# The aspect ratio of a pillar capacitor, inferred from capacitance data

The storage node of a DRAM cell is taken to be a polysilicon stud, a circular cylinder of diameter $d$ and height $H$, coated with a nitride–oxide dielectric and surrounded by a common plate. The cell has to hold a capacitance $C_s$ of 25 fF on a stud of diameter 150 nm. The thickness and composition of the dielectric are unknown. The problem is to infer the parameters of the dielectric from the capacitances of test pillars, to find the aspect ratio $A=H/d$ that the cell needs, and to carry the errors of the data through to $A$.

## The forward model

The model has three premises.

1. Stud and plate are perfect conductors, without depletion layers, and the plate follows the outer surface of the dielectric all round the stud.
2. The dielectric is linear, isotropic and free of charge. Its permittivity $\varepsilon(x)$ is a function of the distance $x$ from the stud surface, with $0\le x\le t$. The profile and the physical thickness $t$ are the same for all studs.
3. The field along the sidewall is radial. The top face, the foot and the wiring add a capacitance $C_0(d)$ that does not depend on the height.

With $c(d)$ the sidewall capacitance per unit height, a pillar then has

$$C(d,H)=c(d)\,H+C_0(d). \tag{1}$$

Let the stud carry a charge $q$ per unit height. A coaxial surface at distance $x$ has circumference $\pi(d+2x)$, so Gauss's law gives the field $q/[\pi\varepsilon(x)(d+2x)]$ in SI units. Integration across the dielectric gives the voltage $q/c$, whence

$$\frac1c=\frac1\pi\int_0^t\frac{dx}{\varepsilon(x)\,(d+2x)}. \tag{2}$$

The equivalent oxide thickness refers to an absolute permittivity $\varepsilon_{ox}=\kappa\varepsilon_0$, with an assumed $\kappa$ of 3.9. We define this thickness, and an average across the stack, by

$$t_{eq}=\int_0^t\frac{\varepsilon_{ox}}{\varepsilon(x)}\,dx,\qquad \langle f\rangle=\frac1{t_{eq}}\int_0^t f(x)\,\frac{\varepsilon_{ox}}{\varepsilon(x)}\,dx .$$

Equation (2) becomes $1/c=(t_{eq}/\pi\varepsilon_{ox})\langle 1/(d+2x)\rangle$. Put $\lambda=2\langle x\rangle$, $D=d+\lambda$ and $u=2x-\lambda$, so that $d+2x=D+u$ and $\langle u\rangle=0$. Averaging the identity

$$\frac1{D+u}=\frac1D-\frac{u}{D^2}+\frac{u^2}{D^2(D+u)}$$

gives

$$c=\frac{\pi\varepsilon_{ox}(d+\lambda)}{t_{eq}(1+\eta)},\qquad \eta=\left\langle\frac{u^2}{D(D+u)}\right\rangle . \tag{3}$$

The length $\lambda$ is the amount by which the mean diameter of the dielectric exceeds that of the stud, and it lies between $0$ and $2t$. The variable $u$ is confined to an interval of length $2t$, so its variance is at most $t^2$. Since neither $D$ nor $D+u$ is less than $d$,

$$0\le\eta\le t^2/d^2. \tag{4}$$

We drop $\eta$ and bound the effect of doing so below. The sidewall capacitance is then linear in $d$, with two unknown parameters, $t_{eq}$ and $\lambda$.

We require the sidewall alone to supply the cell capacitance, $cH=C_s$. The aspect ratio needed is

$$A=\frac{C_s\,t_{eq}}{\pi\varepsilon_{ox}\,d\,(d+\lambda)}. \tag{5}$$

For a thin dielectric, $t\ll d$, the sidewall capacitance reduces to $\pi\varepsilon_{ox}dH/t_{eq}$ and the aspect ratio to

$$A_0=\frac{C_s\,t_{eq}}{\pi\varepsilon_{ox}\,d^2}. \tag{6}$$

At fixed $C_s$ and $t_{eq}$ this grows as the inverse square of the diameter. One factor $1/d$ comes from the height that keeps the sidewall area constant, and the other from dividing that height by $d$. The top face, counted as a parallel-plate capacitor, would add $\pi\varepsilon_{ox}d^2/4t_{eq}$, which is the fraction $1/(4A_0)$ of $C_s$.

## The data

The following values are made for the exercise and rounded as readings would be. They are capacitances per pillar for $n=5$ diameters, each at a height $H_1$ of 1.0 µm and a height $H_2$ of 3.0 µm. The last column is the difference $y_i=C(d_i,H_2)-C(d_i,H_1)$.

| $d_i$ (nm) | $C(d_i,H_1)$ (fF) | $C(d_i,H_2)$ (fF) | $y_i$ (fF) |
|---|---|---|---|
| 100 | 3.40 | 9.14 | 5.74 |
| 150 | 4.76 | 13.35 | 8.59 |
| 200 | 6.30 | 17.45 | 11.15 |
| 250 | 7.84 | 21.77 | 13.93 |
| 300 | 9.30 | 25.97 | 16.67 |

An error is defined as the stated value minus the true value, and every uncertainty is one standard deviation. Each reading has an independent random error, rounding included, with $\sigma_C$ equal to 0.05 fF. Three further errors are common to the whole table:

- a relative error $g$ in the gain of the capacitance meter, with $\sigma_g$ equal to 0.5 %;
- a relative error $h$ in the height difference $L=H_2-H_1$, whose uncertainty of 20 nm makes $\sigma_h$ equal to 1.0 %;
- an offset $b$ in all stated diameters, with $\sigma_b$ equal to 2 nm.

All these errors have zero mean and are mutually independent. They are propagated to first order.

## Inversion

By (1), the difference between the two heights removes $C_0(d)$, whatever its dependence on the diameter. Equation (3) without $\eta$ then gives

$$y=s\,(d+\lambda),\qquad s=\frac{\pi\varepsilon_{ox}L}{t_{eq}}. \tag{7}$$

Each $y_i$ contains two independent readings, so its random uncertainty is $\sigma_y=\sqrt2\,\sigma_C$, or 0.071 fF. The five uncertainties being equal, we fit a straight line by unweighted least squares. Write the line as $\hat y(d)=m+s(d-\bar d)$, where $\bar d$ is the mean diameter of the test pillars. Because $\sum_i(d_i-\bar d)=0$, the two conditions for a minimum of $\sum_i[y_i-\hat y(d_i)]^2$ decouple:

$$m=\frac1n\sum_i y_i,\qquad s=\frac1S\sum_i(d_i-\bar d)\,y_i,\qquad S=\sum_i(d_i-\bar d)^2. \tag{8}$$

Here $\bar d$ is 200 nm and $S$ is 0.0250 µm². The data give 11.22 fF for $m$ and 54.40 fF/µm for $s$. Comparison with (7) yields

$$t_{eq}=\frac{\pi\varepsilon_{ox}L}{s},\qquad \lambda=\frac ms-\bar d, \tag{9}$$

so that $t_{eq}$ is 3.99 nm and $\lambda$ is 6.2 nm.

The statistic $\chi^2=\sum_i[y_i-\hat y(d_i)]^2/\sigma_y^2$ is 2.9. Its expectation for five points and two fitted parameters is 3, so the scatter is consistent with the straight line and the stated $\sigma_C$. This check says nothing about $g$, $h$ or $b$, since each of them turns a straight line into another straight line.

A single reading would not have sufficed. Applied to one pillar, the thin-dielectric formula returns an apparent thickness

$$t_{app}=\frac{\pi\varepsilon_{ox}dH}{C}=\frac{t_{eq}}{1+\lambda/d+C_0t_{eq}/(\pi\varepsilon_{ox}dH)},$$

which is too small because $\lambda$ and $C_0$ are positive. The shorter pillar of diameter 150 nm gives 3.42 nm, which is 14 % below the fitted value.

## Errors of the parameters

The estimates (8) are linear in the data. Random errors $\delta y_i$ therefore produce $\delta m=\sum_i\delta y_i/n$ and $\delta s=\sum_i(d_i-\bar d)\,\delta y_i/S$, with

$$\sigma_m^2=\frac{\sigma_y^2}{n},\qquad \sigma_s^2=\frac{\sigma_y^2}{S},\qquad \operatorname{cov}(m,s)=\frac{\sigma_y^2}{nS}\sum_i(d_i-\bar d)=0. \tag{10}$$

The relative uncertainties are 0.28 % for $m$ and 0.82 % for $s$.

The gain error multiplies both $m$ and $s$ by $1+g$. The height error multiplies $L$ by $1+h$. The offset adds $b$ to $\bar d$ and leaves the differences $d_i-\bar d$ unchanged. Differentiating (9), and using $m/s=\bar d+\lambda$, we obtain

$$\frac{\delta t_{eq}}{t_{eq}}=h-g-\frac{\delta s}{s},\qquad \delta\lambda=(\bar d+\lambda)\left(\frac{\delta m}{m}-\frac{\delta s}{s}\right)-b. \tag{11}$$

Thus the two scale errors affect $t_{eq}$ and cancel from $\lambda$, while the diameter offset affects $\lambda$ and cancels from $t_{eq}$. The terms within each expression are independent, so their variances add:

$$\frac{\sigma_t^2}{t_{eq}^2}=\sigma_h^2+\sigma_g^2+\frac{\sigma_s^2}{s^2},\qquad \sigma_\lambda^2=(\bar d+\lambda)^2\left(\frac{\sigma_m^2}{m^2}+\frac{\sigma_s^2}{s^2}\right)+\sigma_b^2 .$$

The inferred parameters are

- $t_{eq}$ = 3.99 ± 0.06 nm, with a random part of 0.03 nm;
- $\lambda$ = 6.2 ± 2.7 nm, with a random part of 1.8 nm.

The relative uncertainty of $\lambda$ is the larger one because (9) obtains it as a small difference of two lengths. Both expressions in (11) contain $-\delta s/s$, so the random errors of the two parameters are correlated, with coefficient

$$\rho=\frac{\sigma_s/s}{\sqrt{\sigma_m^2/m^2+\sigma_s^2/s^2}},$$

equal to 0.95. A slope that comes out too low makes both $t_{eq}$ and $\lambda$ too large.

The effect of dropping $\eta$ on the slope follows from (4). Take an assumed upper limit $t_{max}$ of 8 nm for the physical thickness. Each difference then departs from the line (7) by at most $(t_{max}/d_i)^2y_i$, and by (8) the slope shifts by at most $\sum_i|d_i-\bar d|\,(t_{max}/d_i)^2y_i/S$. Evaluated with the tabulated $y_i$, this is 0.50 % of $s$, less than the random uncertainty of the slope.

## The required aspect ratio and its error

At the cell diameter of 150 nm, equation (5) gives an aspect ratio of 39.2, that is, a height of 5.89 µm. The thin-dielectric form (6), with the same $t_{eq}$, gives 40.8. It is higher by the fraction $\lambda/d$, or 4.1 %. The top face, which is not credited to the cell, would add 0.61 % to $C_s$.

Substituting (9) into (5) expresses the result through the fitted line:

$$A=\frac{C_sL}{d\,\hat y(d)}. \tag{12}$$

The reference permittivity has cancelled, so the choice of $\kappa$ affects $t_{eq}$ but not $A$.

The target values $C_s$ and $d$ are specifications and carry no error. From (5), $\delta A/A=\delta t_{eq}/t_{eq}-\delta\lambda/(d+\lambda)$. Inserting (11) and collecting the terms in $\delta s$ gives

$$\frac{\delta A}{A}=h-g-\frac{\delta m+(d-\bar d)\,\delta s}{\hat y(d)}+\frac{b}{d+\lambda},$$

and with (10),

$$\frac{\sigma_A^2}{A^2}=\frac{\sigma_y^2}{\hat y(d)^2}\left[\frac1n+\frac{(d-\bar d)^2}{S}\right]+\sigma_h^2+\sigma_g^2+\frac{\sigma_b^2}{(d+\lambda)^2}. \tag{13}$$

The table evaluates (5) and (13) for three diameters at the same $C_s$. The columns "random" and "offset" are the square roots of the first and last terms of (13). The two scale errors together contribute 1.12 % in every row. The last row lies below the measured diameters and rests on premise 2 holding there.

| $d$ (nm) | $H$ (µm) | $A$ | random (%) | offset (%) | total (%) |
|---|---|---|---|---|---|
| 150 | 5.89 | 39.2 ± 0.7 | 0.46 | 1.28 | 1.76 |
| 100 | 8.66 | 86.6 ± 2.1 | 0.95 | 1.88 | 2.39 |
| 75 | 11.3 | 151 ± 5 | 1.45 | 2.46 | 3.07 |

At 150 nm the random error of $A$ is smaller, in relative terms, than that of either parameter. The reason is the positive correlation: a larger $t_{eq}$ raises $A$, while the larger $\lambda$ that accompanies it lowers $A$. Treating the two as independent would give a random error of 1.41 % in place of 0.46 %.

In every row the diameter offset is the largest single contribution. Repeating the capacitance readings reduces the first term of (13) and leaves the others unchanged, so it cannot bring the total at 150 nm below 1.70 %.

The diameter $d$ runs from 75 to 300 nm in the plot, which shows the total $\sigma_A/A$ of (13) and its contributions for the same fitted line and the same $\sigma_C$, $\sigma_g$, $\sigma_h$ and $\sigma_b$. The offset is the largest contribution below 173 nm, and above that diameter the two scale errors together exceed it. The random part rises steeply toward small diameters, where the line is extrapolated, but stays below the offset over the whole range.

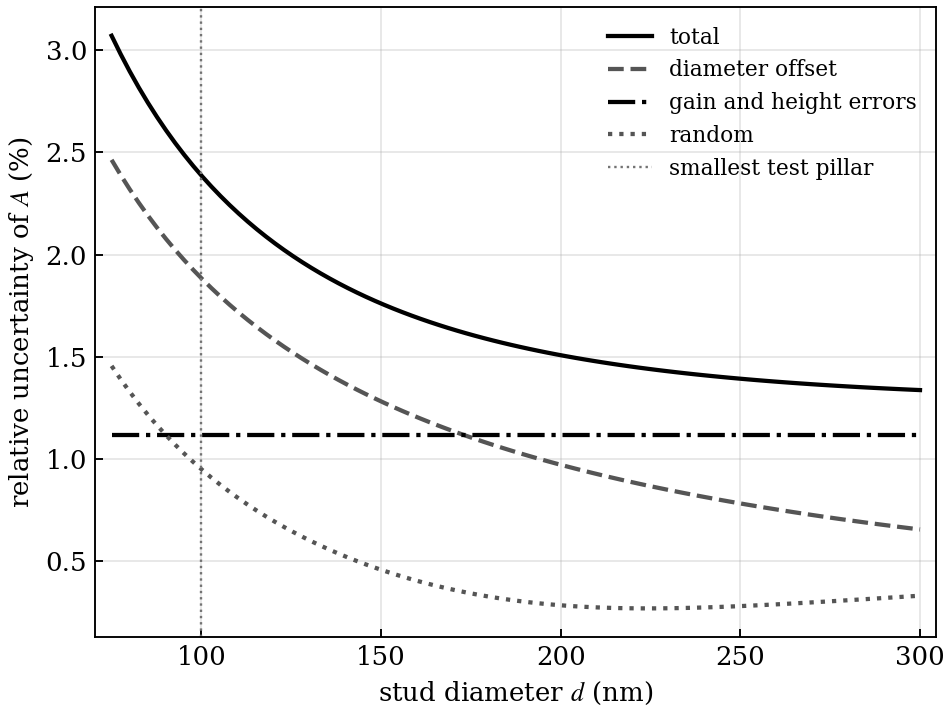

The data also fix the departure from the inverse-square law. Equation (5) has the logarithmic slope

$$\frac{d\ln A}{d\ln d}=-2+\frac{\lambda}{d+\lambda},$$

which is -1.96 at the cell diameter. Halving the diameter multiplies the aspect ratio by

$$r=\frac{A(d/2)}{A(d)}=\frac{4(d+\lambda)}{d+2\lambda},\qquad \sigma_r=\frac{4d}{(d+2\lambda)^2}\,\sigma_\lambda .$$

This ratio does not contain $t_{eq}$ and is therefore free of both scale errors. Starting from 150 nm it is 3.85 ± 0.06, compared with 4 in the thin-dielectric limit.

## Comparison with the generating stack

The readings were made from an assumed model stack: an inner nitride layer of thickness $t_N$ = 4 nm and relative permittivity $\kappa_N$ = 7.8, and an outer oxide layer of thickness $t_O$ = 2 nm and relative permittivity $\kappa$. A height-independent term and random scatter were added, with $g$, $h$ and $b$ set to zero. For two layers the definitions give

$$t_{eq}=\frac{\kappa}{\kappa_N}t_N+t_O,\qquad \lambda=\frac{(\kappa/\kappa_N)\,t_N^2+t_O(2t_N+t_O)}{t_{eq}},$$

which are 4.00 nm and 7.0 nm. Equation (2), integrated without dropping $\eta$, gives

$$c=\frac{2\pi\varepsilon_{ox}}{(\kappa/\kappa_N)\ln(1+2t_N/d)+\ln[1+2t_O/(d+2t_N)]},$$

and hence an aspect ratio $C_s/(cd)$ of 39.16 at the cell diameter, against the inferred 39.23. The inferred $t_{eq}$, $\lambda$ and $A$ each lie within one random standard deviation of the generating values.

The fitted line has two parameters, so it cannot determine the three quantities $t_N$, $t_O$ and $\kappa_N$ separately. Nor does the design need them: by (5), all stacks with the same $t_{eq}$ and $\lambda$ require the same aspect ratio, up to the factor $1+\eta$ bounded in (4).